\section*{Residual dephasing at the symmetric operating point}

\subsection*{Statement}

An exchange-only qubit is encoded in three electron spins in dots 1, 2 and 3. The exchange between dots 1 and 2 is switched on for a time $T$, while dot 3 is decoupled. Let $\varepsilon=\varepsilon_1-\varepsilon_2$ be the difference of the orbital energies of the active pair, with $\varepsilon=0$ at the symmetric operating point. Let $U$ be the energy cost of double occupancy at $\varepsilon=0$, and $J_0$ the exchange splitting there. To second order in $\varepsilon$ and to leading order in $J_0/U$,
\begin{equation}
J(\varepsilon)=J_0\left(1+\frac{\varepsilon^2}{U^2}\right).
\label{Jquad}
\end{equation}
If $\varepsilon$ is constant during each run and Gaussian over the runs, with mean zero and rms value $\sigma$, the magnitude of the averaged coherence is
\begin{equation}
|C(T)|=\left(1+\theta^2\right)^{-1/4},\qquad
\theta=\frac{2J_0\sigma^2T}{\hbar U^2}.
\label{main}
\end{equation}
The noise also advances the phase of the averaged coherence by $\frac12\arctan\theta$. The envelope falls to $1/\mathrm e$ at
\begin{equation}
T_{\mathrm e}=\frac{\hbar U^2}{2J_0\sigma^2}\sqrt{\mathrm e^4-1}.
\label{Te}
\end{equation}

\subsection*{Premises and conventions}

\begin{enumerate}
\item Each dot has one orbital, in one valley state. Dots 1 and 2 hold two electrons, coupled by a real, spin-conserving tunnel amplitude $t>0$. Dot 3 holds one electron and exchanges none with the pair. Its constant electrostatic effect is included in $\varepsilon_1$ and $\varepsilon_2$.
\item The double-occupancy cost $U>0$ is the same for dots 1 and 2 and is measured relative to one electron in each, so that a constant interdot repulsion is included in it.
\item The magnetic field is uniform, the three $g$-factors are equal, and spin-orbit and hyperfine terms are absent.
\item Noise acts on $\varepsilon$, while $t$ and $U$ are fixed. The value of $\varepsilon$ is constant within a run.
\item Ramps connect the encoded singlet to the lowest singlet eigenstate of the coupled pair. They preserve the amplitudes and add no phase that depends on $\varepsilon$. The time $T$ counts the interval at full exchange.
\item The average is taken with the quadratic exchange (\ref{Jquad}). A bound on the effect of the higher powers of $\varepsilon$ is derived below.
\end{enumerate}

Energies are measured from that of one electron in each dot. The exchange $J$ is the triplet energy minus the lowest singlet energy, so $J>0$ means that the singlet lies lower.

\subsection*{Proof, step 1: the encoded splitting is the pair exchange}

Take the encoded states with total spin $1/2$ and $S_z=+1/2$,
\begin{equation}
|0\rangle=|S\rangle_{12}|\!\uparrow\rangle_3,\qquad
|1\rangle=\sqrt{\frac23}\,|T_+\rangle_{12}|\!\downarrow\rangle_3-\sqrt{\frac13}\,|T_0\rangle_{12}|\!\uparrow\rangle_3 .
\label{code}
\end{equation}
The state $|0\rangle$ has total spin $1/2$ because its pair has spin zero. For $|1\rangle$, apply the total raising operator. The first term gives $\sqrt{2/3}\,|\!\uparrow\uparrow\uparrow\rangle$. Since $|T_0\rangle=(|\!\uparrow\downarrow\rangle+|\!\downarrow\uparrow\rangle)/\sqrt2$, the second gives $-\sqrt{1/3}\,\sqrt2\,|\!\uparrow\uparrow\uparrow\rangle$. The sum is zero. A state with $S_z=1/2$ that the raising operator annihilates has total spin $1/2$.

With dot 3 decoupled, the spin Hamiltonian is $J(\mathbf S_1\cdot\mathbf S_2-\frac14)$, with spins in units of $\hbar$. Its value is $-J$ on the pair singlet and zero on each pair triplet. Both encoded states are therefore eigenstates, separated by $J$. They have the same $S_z$, so the uniform field shifts them equally and leaves the splitting unchanged.

\subsection*{Step 2: the Hubbard exchange}

Let $c^\dagger_{j\alpha}$ create an electron with spin $\alpha$ in dot $j$. The tunnel Hamiltonian is
\begin{equation}
H_t=-t\sum_{\alpha}\left(c^\dagger_{1\alpha}c_{2\alpha}+c^\dagger_{2\alpha}c_{1\alpha}\right).
\label{hop}
\end{equation}
The singlet with one electron in each dot and the two doubly occupied states are
\begin{equation}
|S\rangle=\frac{c^\dagger_{1\uparrow}c^\dagger_{2\downarrow}-c^\dagger_{1\downarrow}c^\dagger_{2\uparrow}}{\sqrt2}|\mathrm{vac}\rangle,\quad
|D_j\rangle=c^\dagger_{j\uparrow}c^\dagger_{j\downarrow}|\mathrm{vac}\rangle .
\label{states}
\end{equation}
Moving one electron out of $|D_1\rangle$ gives
\begin{equation}
H_t|D_1\rangle=-t\left(c^\dagger_{2\uparrow}c^\dagger_{1\downarrow}+c^\dagger_{1\uparrow}c^\dagger_{2\downarrow}\right)|\mathrm{vac}\rangle=-\sqrt2\,t\,|S\rangle ,
\label{element}
\end{equation}
where the last equality uses the anticommutation of the creation operators. Exchanging the dot labels gives the same result for $|D_2\rangle$, because $|S\rangle$ is unchanged by that exchange.

The triplets do not couple to the doubly occupied states: $H_t$ conserves total spin, and two electrons in one orbital form a singlet. Their energy remains zero.

The orbital energies may be written as a common value plus $\pm\varepsilon/2$. The common value shifts all two-electron states equally and drops out. The states $|D_1\rangle$ and $|D_2\rangle$ then have energies $U+\varepsilon$ and $U-\varepsilon$. In the order $|S\rangle,|D_1\rangle,|D_2\rangle$,
\begin{equation}
H_S=\left(\begin{array}{ccc}
0&-\sqrt2\,t&-\sqrt2\,t\\
-\sqrt2\,t&U+\varepsilon&0\\
-\sqrt2\,t&0&U-\varepsilon
\end{array}\right).
\label{HS}
\end{equation}
Set the singlet eigenvalue equal to $-J$. The condition $\det(H_S+J)=0$ reads
\begin{equation}
J\left[(U+J)^2-\varepsilon^2\right]=4t^2(U+J).
\label{secular}
\end{equation}
For $|\varepsilon|<U$ and $J\ge0$, division by the positive bracket gives
\begin{equation}
J=\frac{2t^2}{U+J-\varepsilon}+\frac{2t^2}{U+J+\varepsilon}.
\label{implicit}
\end{equation}
The left side increases from zero without bound as $J$ grows, while the right side starts positive and decreases. There is therefore exactly one positive root. It corresponds to the single negative eigenvalue of $H_S$, which is the lowest singlet energy.

Equation (\ref{implicit}) is unchanged under $\varepsilon\to-\varepsilon$, so $J$ is even and its slope vanishes at $\varepsilon=0$. At that point,
\begin{equation}
J_0(U+J_0)=4t^2 .
\label{J0}
\end{equation}
To find the curvature, write $J=J_0+k\varepsilon^2+O(\varepsilon^4)$ and $W_0=U+J_0$. Expansion of the right side of (\ref{implicit}) gives
\begin{equation}
k=4t^2\left(\frac1{W_0^3}-\frac{k}{W_0^2}\right).
\label{kstep}
\end{equation}
Substituting $4t^2=J_0W_0$ and solving for $k$ yields
\begin{equation}
k=\frac{J_0}{W_0(W_0+J_0)}=\frac{J_0}{(U+J_0)(U+2J_0)} .
\label{curv}
\end{equation}
This holds for any $t>0$ in the three-state model. To leading order in $J_0/U$ it becomes $k=J_0/U^2$, which proves (\ref{Jquad}). In the same order, $J_0=4t^2/U$. Dropping $J$ from the denominators of (\ref{implicit}) gives the exchange to order $t^2$ at fixed $|\varepsilon|<U$,
\begin{equation}
J^{(2)}(\varepsilon)=\frac{J_0}{1-\varepsilon^2/U^2}.
\label{Jfull}
\end{equation}

\subsection*{Step 3: the phase average}

In one run the density-matrix element $\rho_{01}=\langle0|\rho|1\rangle$ acquires the factor $\exp[-i(E_0-E_1)T/\hbar]$. Since $E_0-E_1=-J$, this factor is $\exp(iJT/\hbar)$. Define the averaged coherence by $C(T)=\langle\rho_{01}(T)\rangle/\rho_{01}(0)$, where the angle brackets average over runs. With $\varepsilon=\sigma z$, the variable $z$ is a standard normal variable, and (\ref{Jquad}) gives
\begin{equation}
C(T)=\mathrm e^{iJ_0T/\hbar}A(\theta),\qquad
A(\theta)=\int_{-\infty}^{\infty}\frac{\mathrm dz}{\sqrt{2\pi}}\,\mathrm e^{-(1-i\theta)z^2/2}.
\label{average}
\end{equation}
Here $J_0\sigma^2z^2T/(\hbar U^2)=\theta z^2/2$, which fixes the factor 2 in the definition of $\theta$.

The function $z^2\mathrm e^{-z^2/2}$ is integrable and bounds the $\theta$-derivative of the integrand up to a constant, so differentiation under the integral is justified:
\begin{equation}
\frac{\mathrm dA}{\mathrm d\theta}=\frac i2\int_{-\infty}^{\infty}\frac{\mathrm dz}{\sqrt{2\pi}}\,z^2\mathrm e^{-(1-i\theta)z^2/2}
=\frac{i}{2(1-i\theta)}A .
\label{ode}
\end{equation}
The second equality is an integration by parts, based on
\begin{equation}
z\,\mathrm e^{-(1-i\theta)z^2/2}=-\frac1{1-i\theta}\,\frac{\mathrm d}{\mathrm dz}\mathrm e^{-(1-i\theta)z^2/2}.
\label{parts}
\end{equation}
The boundary terms vanish because the Gaussian decays. Since $A(0)=1$, the solution of the linear equation (\ref{ode}) is
\begin{equation}
A(\theta)=(1-i\theta)^{-1/2}=(1+\theta^2)^{-1/4}\exp\left(\frac i2\arctan\theta\right).
\label{A}
\end{equation}
The principal root applies: $1-i\theta$ has real part 1 for every $\theta$, so it never reaches the branch cut on the negative real axis. Taking the modulus proves (\ref{main}).

For an initial state $(|0\rangle+|1\rangle)/\sqrt2$, the probability of finding that same state after $T$ is
\begin{equation}
P(T)=\frac12+\frac12(1+\theta^2)^{-1/4}\cos\left(\frac{J_0T}{\hbar}+\frac12\arctan\theta\right),
\label{prob}
\end{equation}
because $\rho_{01}(0)=1/2$ and $P=\frac12+\mathrm{Re}\,\langle\rho_{01}\rangle$. The root in (\ref{main}) is thus twice the amplitude of the exchange oscillation in $P$.

\subsection*{Consequences}

\paragraph{Short and long times.} Expansion of (\ref{main}) gives
\begin{equation}
|C|=1-\frac{\theta^2}{4}+O(\theta^4)\quad(\theta\to0),\qquad
|C|\sim\theta^{-1/2}\quad(\theta\to\infty).
\label{limits}
\end{equation}
The initial loss follows from the spread of the exchange. For a Gaussian variable, $\langle\varepsilon^4\rangle-\langle\varepsilon^2\rangle^2=2\sigma^4$, so the rms deviation of $J$ from its mean is $\delta J=\sqrt2\,J_0\sigma^2/U^2$. Hence $\theta^2/4=(\delta J\,T/\hbar)^2/2$. At long times the coherence decays as $T^{-1/2}$, because the runs with small $|\varepsilon|$ remain nearly in phase.

\paragraph{Number of oscillations.} Setting $|C|=1/\mathrm e$ in (\ref{main}) gives $\theta^2=\mathrm e^4-1$ and hence (\ref{Te}). The number of exchange periods $h/J_0$ within $T_{\mathrm e}$ is
\begin{equation}
N_{\mathrm e}=\frac{J_0T_{\mathrm e}}{h}=\frac{U^2}{4\pi\sigma^2}\sqrt{\mathrm e^4-1}.
\label{periods}
\end{equation}
At fixed $\sigma$ and $U$ this number does not depend on $J_0$: a faster exchange gate is dephased faster in the same proportion.

\paragraph{Misplaced operating point.} Let the detuning have mean $\varepsilon_0$ instead of zero, and put $m=\varepsilon_0/\sigma$ and $q=1-i\theta$. The exponent of the average is then
\begin{equation}
-\frac{(z-m)^2}{2}+\frac{i\theta z^2}{2}
=-\frac q2\left(z-\frac mq\right)^2+\frac{i\theta m^2}{2q}.
\label{square}
\end{equation}
The integrand is entire, and $\mathrm{Re}\,q=1$ makes it decay at both ends of a horizontal strip. The contour may therefore be shifted by $m/q$, and the integral again gives $q^{-1/2}$. Since $\mathrm{Re}(i\theta/q)=-\theta^2/(1+\theta^2)$,
\begin{equation}
|C(T)|=(1+\theta^2)^{-1/4}\exp\left[-\frac{\varepsilon_0^2}{2\sigma^2}\,\frac{\theta^2}{1+\theta^2}\right].
\label{offset}
\end{equation}
The exponential is below 1 whenever $\varepsilon_0\neq0$ and $T>0$. Within the quadratic exchange, the envelope at given $\sigma$ and $T$ is therefore largest at $\varepsilon_0=0$. For small $\theta$ the exponent is $-(J'\sigma T/\hbar)^2/2$ with the slope $J'=2J_0\varepsilon_0/U^2$, which is the dephasing by linear detuning noise.

\subsection*{Bound on the higher powers of the detuning}

Let $C^{(2)}$ be the average with $J^{(2)}$ from (\ref{Jfull}) for $|\varepsilon|\le U/2$ and any real exchange outside that interval. Put $x=\varepsilon/U$. Inside the interval,
\begin{equation}
\frac{J^{(2)}}{J_0}-1-x^2=\frac{x^4}{1-x^2}\le\frac43x^4 .
\label{quartic}
\end{equation}
For real phases, $|\mathrm e^{ia}-\mathrm e^{ib}|\le|a-b|$, and this difference is also at most 2. The first estimate is used inside the interval and the second outside it. With $\langle\varepsilon^4\rangle=3\sigma^4$,
\begin{equation}
|C^{(2)}-C|\le B,\qquad
B=\frac{4J_0T\sigma^4}{\hbar U^4}+2\,\mathrm{erfc}\left(\frac{U}{2\sqrt2\,\sigma}\right).
\label{bound}
\end{equation}
The second term is twice the probability that $|\varepsilon|$ exceeds $U/2$.

The corrections from finite $J_0/U$ enter separately. By (\ref{curv}), keeping them in the curvature multiplies $\theta$ by $U^2/[(U+J_0)(U+2J_0)]$.

\subsection*{Numerical illustration}

Consider a model triple dot in silicon with one pair active at $J_0/h=100$ MHz for $T=2000$ ns. The double-occupancy cost $U=2$ meV and the rms detuning $\sigma=0.05$ meV are assumed. The resulting numbers belong to this model.

The exchange splitting is $J_0=0.414\ \mu$eV, and (\ref{J0}) gives the tunnel amplitude $t=14.4\ \mu$eV. From (\ref{main}),
\begin{equation}
\theta=\frac{2J_0\sigma^2T}{\hbar U^2}=1.57,\qquad
|C(T)|=(1+\theta^2)^{-1/4}=0.733.
\label{numbers}
\end{equation}
The additional phase of the averaged coherence is $\frac12\arctan\theta=0.502$ rad. The envelope reaches $1/\mathrm e$ at $T_{\mathrm e}=9.32\ \mu$s, after $N_{\mathrm e}=932$ exchange periods.

How long does the coherence last at the symmetric operating point, and how much of it is lost if that point is misplaced? The figure shows the envelope (\ref{offset}) against $T$ for three mean detunings $\varepsilon_0$, with $J_0/h=100$ MHz, $U=2$ meV and $\sigma=0.05$ meV held fixed. The curve for $\varepsilon_0=0$ stays highest and reaches $1/\mathrm e$ only at $T_{\mathrm e}$, while the curves for $\varepsilon_0=\sigma$ and $2\sigma$ cross that level progressively earlier.

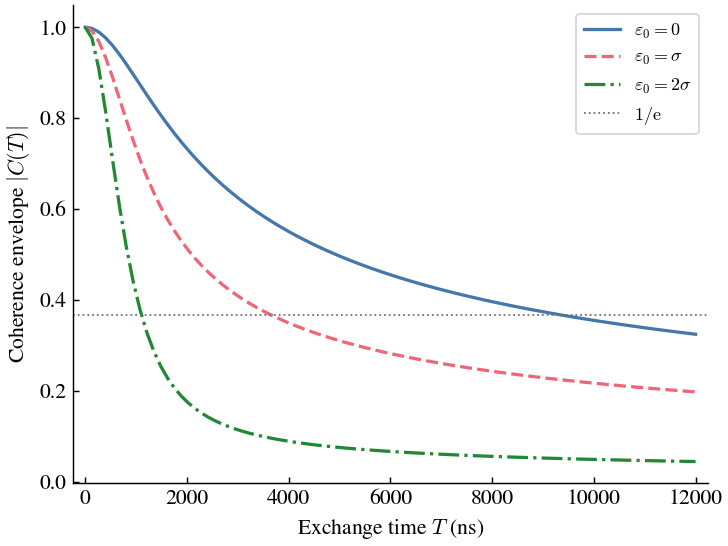

The bound (\ref{bound}) limits the effect of the higher powers of $\varepsilon$ on $C$ to 0.196 percent of the initial coherence. Keeping the finite-$J_0/U$ terms in the curvature lowers $\theta$ by 0.0620 percent. If the operating point is misplaced by $\varepsilon_0=\sigma$, (\ref{offset}) reduces the envelope at the same $T$ from 0.733 to 0.513.